## Debye–Hückel capacitance of curved and confined electrodes

The capacitance of a diffuse double layer depends on the shape of the electrolyte region. It is derived here for a plane, for the outside of a sphere and a cylinder, and for the inside of a slit, a cylinder and a sphere. The confined cases are then carried to their Donnan limit, and the linear step is bounded.

### 1. Premises and conventions

SI units are used, and $e>0$ is the elementary charge.

1. The electrolyte is a continuum of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that holds point ions of valence $z_i$.
2. It is in equilibrium with a neutral reservoir of number densities $n_i$, so $\sum_i z_i n_i=0$. The potential $\phi$ is zero in the reservoir. A pore exchanges ions with this reservoir.
3. The ions obey the mean-field Boltzmann law at temperature $T$, with densities $n_i\exp(-z_ie\phi/k_BT)$.
4. The electrode is a conductor with a smooth surface. Its electrolyte side is at the uniform potential $\phi_0$. There is no ion-free layer and no specific adsorption, and any further potential step at the interface is independent of charge.
5. In Sections 2 to 6, $|z_ie\phi_0|/k_BT\ll1$, and the charge density is kept to first order in $\phi$.

The unit normal $\hat n$ points from the electrode into the electrolyte, and $\partial_n$ is the derivative along it. The field inside the conductor vanishes, so Gauss's law gives the surface charge density
$$\sigma=-\varepsilon\,\partial_n\phi\big|_{\text{wall}} .$$
The capacitance per electrode area is $C=d\sigma/d\phi_0$. By premise 4 the constant interfacial step drops out of this derivative.

### 2. The linear equation

The ionic charge density is
$$\rho=\sum_i z_ie\,n_i\,e^{-z_ie\phi/k_BT}=\sum_i z_ie\,n_i-\sum_i\frac{z_i^2e^2n_i}{k_BT}\,\phi+O(\phi^2).$$
The first sum vanishes by neutrality. With
$$\kappa^2=\frac{e^2}{\varepsilon k_BT}\sum_i z_i^2n_i ,$$
the linear term is $\rho=-\varepsilon\kappa^2\phi$. Poisson's equation $\nabla^2\phi=-\rho/\varepsilon$ becomes
$$\nabla^2\phi=\kappa^2\phi .$$
The Debye length is $1/\kappa$. Since the equation is linear, $\phi=\phi_0u$, where $u=1$ on the wall and $u\to0$ far away if the region is unbounded. Hence
$$C=\frac{\sigma}{\phi_0}=-\varepsilon\,\partial_nu\big|_{\text{wall}} .$$

**Comparison lemma.** Let $w$ be continuous up to the wall and twice differentiable inside the electrolyte. Let $w\le0$ on the wall, and let $w$ tend to a limit $\le0$ at infinity if the region is unbounded. Suppose that $\nabla^2w\ge\mu w$ with a constant $\mu>0$ wherever $w>0$. Then $w\le0$ everywhere.

*Proof.* If $w$ were positive somewhere, it would reach a positive maximum at an interior point. There $\nabla^2w\le0$, but the hypothesis gives $\nabla^2w\ge\mu w>0$, a contradiction. $\square$

For planes, slits and cylinders the lemma is applied to functions of the coordinates across the structure, which have no dependence along it.

The lemma makes $u$ unique. The difference $w$ of two solutions is zero on the wall and obeys $\nabla^2w=\kappa^2w$, as does $-w$, so both are $\le0$. A solution found with the symmetry of the electrode is therefore the solution.

### 3. Convex electrodes: electrolyte outside

**Plane.** With $x$ the distance from the wall, $u''=\kappa^2u$ has the decaying solution $u=e^{-\kappa x}$, and
$$C_{\text{plane}}=\varepsilon\kappa .$$

**Sphere of radius $R$.** For a radial function, $\nabla^2u=(ru)''/r$. The product $ru$ thus obeys $(ru)''=\kappa^2(ru)$, whose solutions are $e^{\pm\kappa r}$. Decay at infinity removes the growing one, and $u(R)=1$ fixes the factor:
$$u=\frac Rr\,e^{-\kappa(r-R)},\qquad -u'(r)=\left(\kappa+\frac1r\right)u .$$
The normal is $+\hat r$, so at $r=R$
$$C_{\text{sph,out}}=\varepsilon\left(\kappa+\frac1R\right).$$
The total capacitance is
$$4\pi R^2C_{\text{sph,out}}=4\pi\varepsilon R(1+\kappa R).$$
Two concentric conducting spheres of radii $R$ and $b$ have the capacitance $4\pi\varepsilon Rb/(b-R)$. Setting $b=R+1/\kappa$ reproduces the result, so the ion cloud acts as a counter-electrode one Debye length from the surface. For $\kappa R\to0$ the total tends to $4\pi\varepsilon R$, the value of an isolated sphere in the ion-free medium.

**Cylinder of radius $R$.** The equation across the axis is
$$u''+\frac{u'}{r}=\kappa^2u ,$$
the modified Bessel equation of order zero in $\kappa r$, with solutions $I_0(\kappa r)$ and $K_0(\kappa r)$. $I_0$ grows without bound and is removed by the condition at infinity. Therefore $u=K_0(\kappa r)/K_0(\kappa R)$. With $K_0'=-K_1$,
$$C_{\text{cyl,out}}=\varepsilon\kappa\,\frac{K_1(\kappa R)}{K_0(\kappa R)} .$$
For small argument, $K_1(x)\simeq1/x$ and $K_0(x)\simeq\ln(2/x)-\gamma$, where $\gamma$ is Euler's constant. A thin wire thus has
$$C_{\text{cyl,out}}\simeq\frac{\varepsilon}{R\,[\ln(2/\kappa R)-\gamma]}\qquad(\kappa R\to0).$$

### 4. Concave electrodes: electrolyte inside

The normal now points toward the centre, so $-\partial_nu=+u'$ when the coordinate increases toward the wall.

**Slit of half-width $h$.** Both walls, at $x=\pm h$, are at $\phi_0$. The even solution of $u''=\kappa^2u$ is $u=\cosh(\kappa x)/\cosh(\kappa h)$, and for each wall
$$C_{\text{slit}}=\varepsilon\kappa\tanh(\kappa h).$$

**Cylindrical pore of radius $R$.** $K_0$ diverges on the axis, where there is no line charge, so it is absent. Then $u=I_0(\kappa r)/I_0(\kappa R)$, and $I_0'=I_1$ gives
$$C_{\text{cyl,in}}=\varepsilon\kappa\,\frac{I_1(\kappa R)}{I_0(\kappa R)} .$$

**Spherical cavity of radius $R$.** Again $ru$ is a sum of $e^{\pm\kappa r}$. It must vanish at $r=0$ for $u$ to stay finite, so $u=R\sinh(\kappa r)/[r\sinh(\kappa R)]$ and
$$C_{\text{sph,in}}=\varepsilon\left[\kappa\coth(\kappa R)-\frac1R\right].$$
This cavity exchanges ions with the reservoir through an opening whose effect on $u$ is left out of the model.

**Weak curvature.** For large $x$ the standard expansions of the Bessel functions give
$$\frac{K_1(x)}{K_0(x)}=\frac{1+3/(8x)+\dots}{1-1/(8x)+\dots}=1+\frac1{2x}+O(x^{-2}),$$
$$\frac{I_1(x)}{I_0(x)}=\frac{1-3/(8x)+\dots}{1+1/(8x)+\dots}=1-\frac1{2x}+O(x^{-2}).$$
Also, $\coth x-1=2/(e^{2x}-1)$ vanishes faster than any power of $1/x$. To first order in $1/(\kappa R)$, the four curved cases therefore share the form
$$C=\varepsilon(\kappa+H),\qquad H=\frac12\left(\frac1{R_1}+\frac1{R_2}\right).$$
Here $R_1$ and $R_2$ are the principal radii of curvature, positive for an electrode convex toward the electrolyte and negative for a concave one. Convexity raises the capacitance per area, and concavity lowers it.

At equal radius, the sphere departs further from the planar value than the cylinder, both outside and inside. The plot shows $C/(\varepsilon\kappa)$ against $\kappa R$, or against $\kappa h$ for the slit; in these units no other parameter remains. All curves approach the plane as the size grows, the slit soonest because its walls have no curvature.

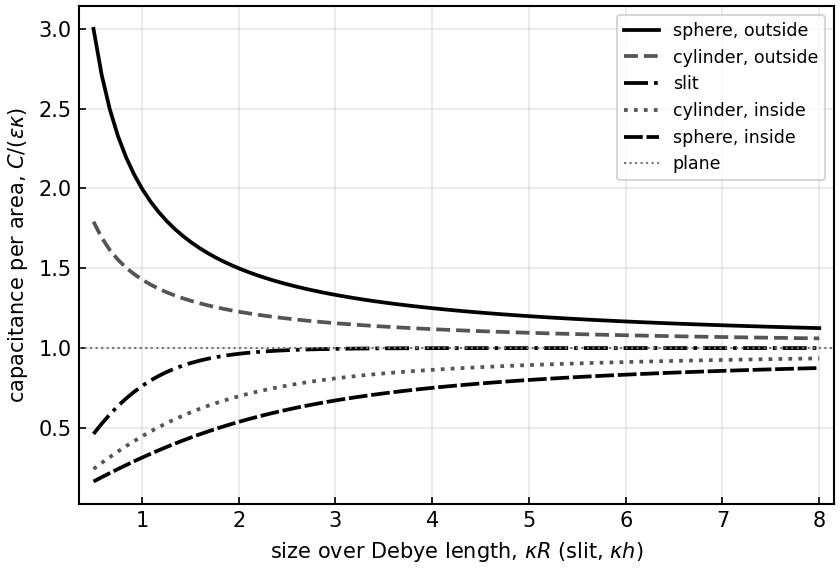

### 5. Charge balance

Integrate $\nabla^2u=\kappa^2u$ over the electrolyte. Its outward normal at the wall is $-\hat n$, and the flux at infinity vanishes for the decaying solutions above. The divergence theorem gives
$$\kappa^2\int u\,dV=-\int_{\text{wall}}\partial_nu\,dA .$$
With $A$ the wall area and $C$ the capacitance per area, averaged over the wall if it varies,
$$CA=\varepsilon\kappa^2\int u\,dV .$$
The electrode charge thus balances the ionic charge. For planes and slits, $A$ and the volume are counted per unit wall area; for cylinders, per unit length.

### 6. The Donnan limit of a pore

Let the pore have volume $V$, and let $\langle\cdot\rangle$ be the average over it. Section 5 gives the capacitance per pore volume,
$$C_V=\frac{CA}{V}=\varepsilon\kappa^2\langle u\rangle .$$
In the Donnan state the whole pore is at the wall potential, $u=1$, and
$$C_V^{\text{Donnan}}=\varepsilon\kappa^2=\frac{e^2}{k_BT}\sum_iz_i^2n_i .$$
The permittivity has cancelled.

The approach to this state can be bounded for any pore with a bounded, smooth cross-section or volume.

*Upper bound.* The function $w=-u$ is negative on the wall and obeys $\nabla^2w=\kappa^2w$, so $u\ge0$. The function $w=u-1$ is zero on the wall and obeys $\nabla^2w=\kappa^2w+\kappa^2\ge\kappa^2w$, so $u\le1$. Hence $\langle u\rangle\le1$.

*Lower bound.* Let $\tau$ solve $\nabla^2\tau=-1$ with $\tau=0$ on the wall. An interior minimum would require $\nabla^2\tau\ge0$, so the minimum lies on the wall and $\tau\ge0$. Put $w=1-u-\kappa^2\tau$. It is zero on the wall, and
$$\nabla^2w=-\kappa^2u+\kappa^2=\kappa^2(1-u)\ge\kappa^2w ,$$
where the last step uses $\tau\ge0$. The lemma gives $1-u\le\kappa^2\tau$. Together,
$$1-\kappa^2\langle\tau\rangle\le\frac{C_V}{\varepsilon\kappa^2}\le1 .$$
The function $\tau$ depends on geometry alone, and $\langle\tau\rangle$ scales as the square of the pore size. The Donnan value is therefore reached when the pore size becomes small against $1/\kappa$.

For the three pores, $\tau$ is $(h^2-x^2)/2$, $(R^2-r^2)/4$ and $(R^2-r^2)/6$:

| Pore | $A/V$ | $C_V/(\varepsilon\kappa^2)$ | $\langle\tau\rangle$ |
|---|---|---|---|
| slit | $1/h$ | $\tanh(\kappa h)/(\kappa h)$ | $h^2/3$ |
| cylinder | $2/R$ | $2I_1(\kappa R)/[\kappa R\,I_0(\kappa R)]$ | $R^2/8$ |
| sphere | $3/R$ | $3[\coth(\kappa R)-1/(\kappa R)]/(\kappa R)$ | $R^2/15$ |

Expanding the third column for small argument gives $1-\kappa^2\langle\tau\rangle$ to second order in the pore size, so the lower bound has the correct first correction. The corresponding capacitances per area tend to $\varepsilon\kappa^2h$, $\varepsilon\kappa^2R/2$ and $\varepsilon\kappa^2R/3$.

### 7. A bound on the linear step

Premise 5 is now dropped for a 1:1 electrolyte with $n$ ions of each kind per volume. With $y=e\phi/k_BT$, the charge density is $-2ne\sinh y$, and Poisson's equation reads
$$\nabla^2y=\kappa^2\sinh y,\qquad \kappa^2=\frac{2ne^2}{\varepsilon k_BT}.$$
Take $y=y_0>0$ on the wall; the opposite sign follows from the symmetry $y\to-y$. In an unbounded region $y\to0$ at infinity.

First, $0\le y\le y_0$. Where $w=-y$ is positive, $\nabla^2w=\kappa^2\sinh w\ge\kappa^2w$, so the lemma gives $y\ge0$. Where $w=y-y_0$ is positive, $\nabla^2w=\kappa^2\sinh y\ge\kappa^2y\ge\kappa^2w$, so $y\le y_0$.

The power series of $\sinh(y)/y$ has positive coefficients, so this ratio increases with $y$ from the value 1. On the range just found,
$$y\le\sinh y\le s^2y,\qquad s^2=\frac{\sinh y_0}{y_0}.$$
Let $Y$ and $Z$ be the linear solutions with the same boundary values and with screening constants $\kappa$ and $s\kappa$. Then
$$\nabla^2(y-Y)=\kappa^2(\sinh y-Y)\ge\kappa^2(y-Y),$$
$$\nabla^2(Z-y)=\kappa^2(s^2Z-\sinh y)\ge s^2\kappa^2(Z-y).$$
The lemma gives $Z\le y\le Y$. The three functions agree on the wall, so their slopes there are ordered as $-\partial_nY\le-\partial_ny\le-\partial_nZ$. Multiplication by $\varepsilon/y_0$ yields
$$C(\kappa)\le\frac{\sigma}{\phi_0}\le C(s\kappa),$$
where $C(\kappa)$ is the linear result for the geometry in question. As $\phi_0\to0$, $s\to1$ and both bounds meet. The linear result is thus the differential capacitance of the nonlinear model at zero charge.

The plane gives a check. Multiplying $y''=\kappa^2\sinh y$ by $2y'$ and integrating from infinity gives $y'^2=2\kappa^2(\cosh y-1)=4\kappa^2\sinh^2(y/2)$, hence
$$\frac{\sigma}{\phi_0}=\varepsilon\kappa\,\frac{\sinh(y_0/2)}{y_0/2}.$$
This is at least $\varepsilon\kappa$. It is at most $\varepsilon s\kappa$, because $s^2=\sinh(y_0/2)\cosh(y_0/2)/(y_0/2)$ and $\tanh(y_0/2)\le y_0/2$.

### 8. Illustration: a gold nanoparticle in potassium chloride solution

A gold particle is modelled as a conducting sphere of radius $R=$ 2 nm in aqueous KCl of concentration $c=$ 10 mM at 298 K. The salt is taken as fully dissociated into K⁺ and Cl⁻, and the solution has an assumed relative permittivity of 80. The premises of Section 1 apply, so the results are those of this model.

With $N_A$ the Avogadro constant, the density of each ion is $n=N_Ac=$ 6.02 × 10²⁴ m⁻³. The 1:1 formula for $\kappa$ gives
$$\frac1\kappa=\sqrt{\frac{\varepsilon k_BT}{2ne^2}},$$
which is 3.07 nm, so that $\kappa R=$ 0.651.

The two terms of the sphere formula are then

- planar term, $\varepsilon\kappa$: 0.231 F/m²;
- curvature term, $\varepsilon/R$: 0.354 F/m².

Their sum is $C_{\text{sph,out}}=$ 0.585 F/m², which is 2.54 times the planar value. The curvature term is the larger one because $\kappa R<1$.

Over the whole surface the capacitance is $C_{\text{tot}}=4\pi R^2C_{\text{sph,out}}=$ 2.94 × 10⁻¹⁷ F. One elementary charge on the particle corresponds in the linear model to the surface potential $\phi_0=e/C_{\text{tot}}=$ 5.45 mV, or $y_0=$ 0.212.

At this potential, Section 7 bounds the nonlinear mean-field charge. It is at least $e$ and exceeds $e$ by at most 0.15 %.